# Reading the strain in a germanium film from its electrons

Stretching a semiconductor film can make its electrons easier to accelerate, which is useful in a transistor. A film maker therefore needs to know how much strain the film holds, and whether it is stretched or squeezed. In germanium, the conduction electrons sit in four energy minima, called valleys. Strain in a (111) film, whose surface is perpendicular to a body diagonal of the cubic crystal, separates one valley from the other three. Below are calculated electron energies for thick, lightly doped films. Films A and B are strained, but their strains are not given.

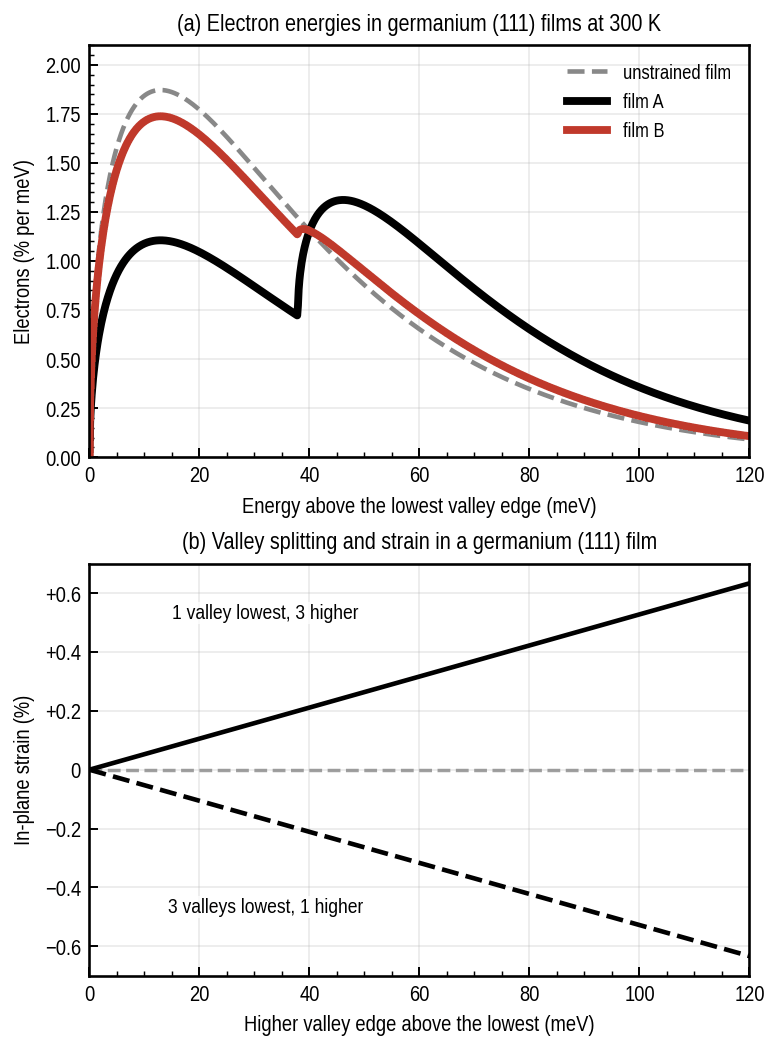

## From a kink to a strain

Start with the sharp kink in the black and red curves of panel (a). Below that energy, only the lowest valleys hold electrons. At the kink, the higher valleys begin to contribute. Its position is therefore the valley splitting, $\Delta$. Both films have the same one, so the kink gives the size of the strain but not its direction.

The direction is hidden in the heights. All four valleys have the same shape, so to the left of the kink each solid curve is a scaled-down copy of the dashed one. The scale factor is the share of electrons in the lowest valleys. For film A, the peaks near 13 meV give

$$\frac{1.11}{1.87}\approx 0.59.$$

The other 0.41 of the electrons are in the higher valleys. Heat puts them there: at 300 K, where the thermal energy $k_BT$ is 26 meV, a higher valley holds $e^{-\Delta/k_BT}$ times as many electrons as a lower one. With $\Delta$ read from the kink, this factor is about 0.23. The number of higher valleys per lower valley is then

$$\frac{0.41/0.59}{0.23}\approx 3.$$

Film A has one valley at the bottom and three above. The same steps for the red curve give about one third, so film B has three at the bottom and one above.

Now carry the kink energy down to panel (b). Film A belongs on the solid line and film B on the dashed one. Positive strain means stretching, so A is stretched and B is squeezed, each by about 0.2%. The lines in panel (b) rest on rough typical values for germanium's stiffness and for how strongly its valleys respond to strain. An error in that response of some ten percent would change the inferred strain by a similar proportion, but not its sign.

## What the strain buys

An electron in a germanium valley behaves as if its mass depended on direction: about 1.6 electron masses along the valley's axis, but only 0.08 across it. The valley that stretching lowers has its heavy axis perpendicular to the film. Its electrons have the light mass for every motion in the plane, and their ease of acceleration, one over the mass, is $1/0.08=12.5$. The other three valleys are tilted, and their average in the plane is only about 7.2.

Without strain, a quarter of the electrons are in the favourable valley. In film A it is 59%:

$$\text{unstrained: } 0.25\times12.5+0.75\times7.2\approx8.5$$

$$\text{film A: } 0.59\times12.5+0.41\times7.2\approx10.3$$

If collisions are equally frequent in both films, the electrons of film A respond about a fifth more strongly to an electric field. Film B, with the same amount of strain in the other direction, loses about a tenth.

A stretch of 0.2% is roughly what germanium films grown on silicon typically keep after cooling. Even if every electron moved into the favourable valley, the value could rise only to 12.5. This modest strain therefore already brings nearly half of the improvement that refilling the valleys can give.